**Question: Why does a drag stage go from a fixed pressure difference to a fixed pressure ratio?**

I am working through the exhaust stage of a Holweck pump on N₂. Its outlet is held at 1000 Pa by a diaphragm pump, and I want the inlet pressure at zero throughput. My notes give this relation for a groove of depth h and length L, with wall speed U along the groove:

(p₂ − p₁) + 6 (ζp/h) ln(p₂/p₁) = 6ηUL/h²

Here ζ = σλ is the slip length, and ζp is said to be constant. Where do the two sixes come from, and why is there a logarithm? I would like to see the relation reached in two different ways, so that I can trust the factors. I would also like to know what each way takes for granted.

**Answer**

The logarithm comes from a backflow that gets easier as the gas gets thinner, while the volume dragged forward by the rotor stays the same. Below are a derivation from the velocity profile and one from minimum dissipation, then your stage in numbers, then the premises.

**Setup and conventions**

Unroll one groove into a plane channel. The coordinate x runs along it from the inlet (x = 0, pressure p₁) to the outlet (x = L, pressure p₂). The coordinate y runs across it from the stationary wall (y = 0) to the moving wall (y = h). U is the component of the rotor's surface speed along the groove, positive towards the outlet. The gas velocity along x is u(y), and G = dp/dx is the pressure gradient, positive when pressure rises towards the outlet.

The gas is ideal and isothermal, with a viscosity η that does not depend on pressure. For the mean free path I use the convention

λ = (η/p) √(πk_BT/2m)

where m is the molecular mass. At fixed temperature λp is constant. With a constant slip coefficient σ, the product

K = ζp = σλp

is constant too, although ζ itself changes along the groove. Two abbreviations keep the formulas short:

p* = 6ζp/h and Δ = 6ηUL/h²

Both are pressures. The relation to be derived is then

(p₂ − p₁) + p* ln(p₂/p₁) = Δ

**Derivation 1: solve for the velocity profile**

*Step 1: force balance.* In a long shallow channel without inertia, the pressure is uniform across the gap and the viscous force balances the pressure gradient:

η d²u/dy² = G

*Step 2: slip at the walls.* The gas moves relative to each wall by ζ times the velocity gradient there:

u(0) = ζ u′(0)
U − u(h) = ζ u′(h)

The signs follow from the direction of shear. If velocity rises with y, the gas is faster than the stationary wall and slower than the moving one.

*Step 3: the profile.* Integrating twice gives u = Gy²/(2η) + Ay + B. The first wall condition gives B = ζA. The second becomes

U − Gh²/(2η) − Ah − ζA = ζGh/η + ζA

so that

A (h + 2ζ) = U − (Gh/2η)(h + 2ζ)
A = U/(h + 2ζ) − Gh/(2η)

Inserting A and B gives

u(y) = (G/2η)(y² − hy − hζ) + U (y + ζ)/(h + 2ζ)

The first part is the pressure-driven flow, the second the drag flow.

*Step 4: the volume flow.* Integrate over the gap, per unit groove width. The drag part gives

U (h²/2 + ζh)/(h + 2ζ) = Uh/2

The slip length has cancelled. Slip at the moving wall slows the gas, slip at the stationary wall lets it move faster, and with equal slip lengths the mean stays at U/2.

The pressure part gives

(G/2η)(h³/3 − h³/2 − h²ζ) = −(Gh³/12η)(1 + 6ζ/h)

Here slip does matter: it increases the backflow by the factor 1 + 6ζ/h. This is the source of the six in front of the logarithm.

*Step 5: zero throughput.* Pressure and temperature are uniform across the gap, so the density is too. Zero mass flow therefore means zero volume flow at each x:

Uh/2 = (Gh³/12η)(1 + 6ζ/h)

Solving for the gradient,

dp/dx = (6ηU/h²) / (1 + 6ζ/h)

The six on the right of your relation is 12/2: twelve from the pressure flow between plates, and one half from the mean drag speed.

*Step 6: integrate along the groove.* Put ζ = K/p, so that 6ζ/h = p*/p, and separate the variables:

(1 + p*/p) dp = (6ηU/h²) dx

The left side integrates from p₁ to p₂, the right side from 0 to L:

(p₂ − p₁) + p* ln(p₂/p₁) = 6ηUL/h² = Δ

This is your relation. The logarithm is the integral of 1/p, and the 1/p is the pressure dependence of the mean free path.

**Derivation 2: minimum dissipation and a chain of short stages**

This route does not solve the differential equation for u. It starts from a minimum principle for slow viscous flow: for given wall speeds and given net flow, the actual profile dissipates the least power. The dissipation includes linear friction between gas and walls.

*Step 1: write down the dissipation.* A wall with slip length ζ exerts a friction stress equal to η/ζ times the slip speed. The power dissipated per unit wall area, in the gas and at both walls, is

D = ∫ η (du/dy)² dy + (η/ζ) [u(0)² + (U − u(h))²]

with the integral taken from 0 to h.

*Step 2: choose profiles with no net flow.* Let s = 2y/h − 1, which runs from −1 to 1. The Legendre polynomials P₁ = s and P₂ = (3s² − 1)/2 both have zero mean, so

u = c₁P₁(s) + c₂P₂(s)

has zero net flow for any c₁ and c₂. The wall values are u(0) = c₂ − c₁ and u(h) = c₁ + c₂. The integrals of (dP₁/ds)² and (dP₂/ds)² over s are 2 and 6, and the cross term vanishes by symmetry. Hence

D = (4η/h)(c₁² + 3c₂²) + (η/ζ) [(c₂ − c₁)² + (U − c₁ − c₂)²]

*Step 3: minimise.* Setting the derivatives with respect to c₁ and c₂ to zero gives two separate equations:

8c₁/h + (4c₁ − 2U)/ζ = 0
24c₂/h + (4c₂ − 2U)/ζ = 0

with the solutions

c₁ = Uh / [2(h + 2ζ)]
c₂ = Uh / [2(h + 6ζ)]

*Step 4: show that no other profile does better.* Add to this u any smooth w(y) with zero mean. The change in D has a part linear in w and a part quadratic in w. The quadratic part is a sum of squares with positive weights, so it cannot be negative. The linear part is 2B, with

B = η ∫ u′w′ dy + (η/ζ) [u(0)w(0) − (U − u(h))w(h)]

Integrate the first term by parts. Since u″ is constant and w has zero mean, the remaining integral vanishes, which leaves

B = η { w(h) [u′(h) − (U − u(h))/ζ] + w(0) [u(0)/ζ − u′(0)] }

Step 3 made B vanish for w = P₁, whose wall values are w(h) = 1 and w(0) = −1. It also made B vanish for w = P₂, whose wall values are both 1. So the difference and the sum of the two square brackets are zero, and each bracket is zero. Then B = 0 for every allowed w, and the two-term profile is the minimum. The slip conditions of the first derivation appear here as a result.

*Step 5: get the pressure gradient from the wall forces.* Take a slice of gas of unit length and unit width. The moving wall pulls it forward with (η/ζ)(U − u(h)), the stationary wall holds it back with (η/ζ)u(0), and the pressure pushes it back with Gh. Without inertia these forces balance:

Gh = (η/ζ) [U − u(h) − u(0)] = (η/ζ)(U − 2c₂)

With U − 2c₂ = 6Uζ/(h + 6ζ), this becomes

G = 6ηU / [h(h + 6ζ)] = (Δ/L) / (1 + p*/p)

The coefficient c₁ has dropped out, because the antisymmetric part of the profile loads both walls equally and in opposite directions.

*Step 6: build the groove from short stages.* Divide the groove into N stages, each raising the pressure by the same factor q. Then qᴺ = p₂/p₁, or q = exp(W/N) with W = ln(p₂/p₁). Stage k raises the pressure from pₖ to qpₖ.

The gradient G grows with pressure. Within a stage it therefore lies between its values at the two ends, and so the stage length ℓₖ is bounded:

(qpₖ − pₖ)(1 + p*/(qpₖ)) ≤ ℓₖΔ/L ≤ (qpₖ − pₖ)(1 + p*/pₖ)

Multiply out. The first term on each side is the pressure rise of the stage. The second is p*(1 − 1/q) on the left and p*(q − 1) on the right, the same for every stage. Adding all stages, with lengths that sum to L, gives

(p₂ − p₁) + p*N(1 − 1/q) ≤ Δ ≤ (p₂ − p₁) + p*N(q − 1)

Now let N grow without bound. Both N(1 − exp(−W/N)) and N(exp(W/N) − 1) tend to W, so the two bounds close on

(p₂ − p₁) + p* ln(p₂/p₁) = Δ

In this picture the logarithm counts stages of equal pressure ratio. Each stage uses up some of Δ for its pressure rise and some for its ratio.

**The two limits**

For p₂ > p₁, the logarithm satisfies

(p₂ − p₁)/p₂ ≤ ln(p₂/p₁) ≤ (p₂ − p₁)/p₁

*High pressure.* The right-hand inequality turns the relation into

Δ/(1 + p*/p₁) ≤ p₂ − p₁ ≤ Δ

When p₁ ≫ p*, the stage makes the fixed pressure difference Δ.

*Low pressure.* The left-hand inequality gives

Δ/(p* + p₂) ≤ ln(p₂/p₁) ≤ Δ/p*

When p₂ ≪ p*, the formula gives a fixed ratio, with

ln(p₂/p₁) = Δ/p* = ηUL/(hK) = UL / [σh √(πk_BT/2m)]

The viscosity has cancelled.

There is a catch in the second limit. The condition p ≪ p* means λ ≫ h/(6σ), which with σ of order one contradicts the premise λ ≪ h of slip flow. The value of this ratio is therefore an extrapolation of the slip formula.

That the ratio is fixed can be shown separately for gas without collisions between molecules. Each molecule then crosses the groove independently of the others. The forward throughput is ap₁ and the backward throughput is bp₂, where a and b depend on geometry, temperature, wall speed and wall scattering, but not on pressure. Zero net throughput gives p₂/p₁ = a/b. So the low-pressure stage does make a fixed ratio, but its value has to come from a and b.

**Your stage in numbers**

Take T = 300 K and m = 28.0 amu for N₂. The remaining inputs are assumed values for a model stage and a model gas:

- viscosity η = 18.0 µPa s (assumed)
- slip coefficient σ = 1.1 (assumed)
- groove depth h = 1 mm (assumed)
- groove length L = 75 mm (assumed)
- wall speed along the groove U = 100 m/s (assumed)

These give K = 7.41 Pa mm, p* = 44.4 Pa and Δ = 810 Pa.

The relation can be solved for the inlet pressure with the Lambert function W₀, defined by W₀(z) exp(W₀(z)) = z:

p₁ = p* W₀[ (p₂/p*) exp((p₂ − Δ)/p*) ]

For p₂ = 1000 Pa this gives p₁ = 251 Pa. Without slip the answer would be p₂ − Δ = 190 Pa, so slip raises the inlet pressure of the model stage. At the inlet λ/h = 0.0268, and at the outlet it is smaller, so λ stays below a tenth of the gap throughout.

Raising the outlet pressure shows the approach to a fixed difference:

- p₂ = 1000 Pa: p₂ − p₁ = 749 Pa, p₂/p₁ = 3.98
- p₂ = 2000 Pa: p₂ − p₁ = 788 Pa, p₂/p₁ = 1.65
- p₂ = 5000 Pa: p₂ − p₁ = 802 Pa, p₂/p₁ = 1.19

The difference climbs towards Δ while the ratio falls.

How is Δ divided between the pressure difference and the logarithm of the pressure ratio as the outlet pressure changes? The plot shows the two terms of the relation as shares of Δ for the model stage, with Δ = 810 Pa and p* = 44.4 Pa held fixed. At low p₂ the logarithm takes nearly all of Δ, which fixes the ratio, and at high p₂ the difference does; to the left of the vertical line λ at the inlet exceeds h/10, and the curves increasingly extrapolate the slip formula.

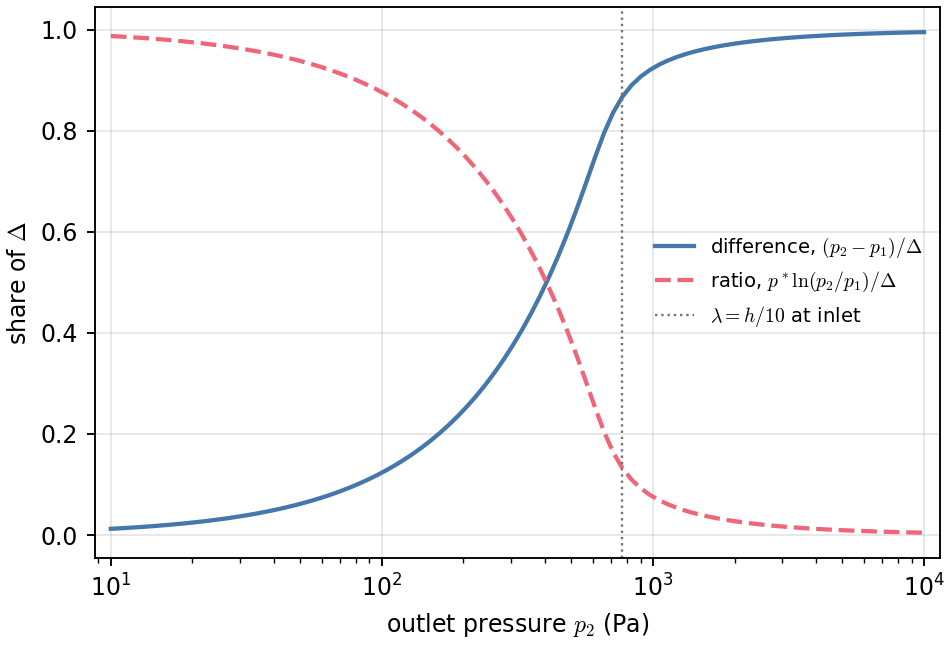

You can also ask how a small change of the diaphragm pump's pressure reaches the inlet. Differentiating the relation at constant Δ gives

dp₁/dp₂ = (1 + p*/p₂) / (1 + p*/p₁)

This tends to 1 for pressures far above p*, as a fixed difference requires, and to p₁/p₂ far below it, as a fixed ratio requires. At your outlet pressure the model stage gives 0.888: most of a small backing-pressure change passes through to the inlet.

**What each route assumes**

*Both routes* assume:

- a steady, isothermal ideal gas with pressure-independent viscosity
- a long, shallow groove of constant depth, with pressure uniform across its depth and width
- no leakage over the lands between grooves and no effect of the groove's side walls
- the same σ at both walls, and λ ≪ h
- zero net throughput and no inertia

The last premise can be checked in the averaged force balance. Without slip, the zero-flow profile is u = U(3y²/h² − 2y/h), and the integral of u² over the gap is 2U²h/15. With density mp/(k_BT), the change of momentum flux along x adds (2/15)(mU²/k_BT)Gh to the pressure term Gh. For the model stage that fraction is 0.0150.

*Derivation 1* takes the local force balance at every y and the slip condition at each wall as its starting points. The pressure gradient then follows from the condition of zero flow, and the final relation from a direct integration.

*Derivation 2* takes the minimum-dissipation principle, with linear wall friction counted in the dissipation. It needs force balance for the whole slice of gas, but not separately at each y. Zero flow is built into the trial profiles, and the slip conditions come out of the minimisation. For the step along the groove it needs a gradient that grows with pressure, which the formula for G supplies.

The routes share the physical model, so their agreement checks the algebra and the factors of six. It does not test the slip model itself.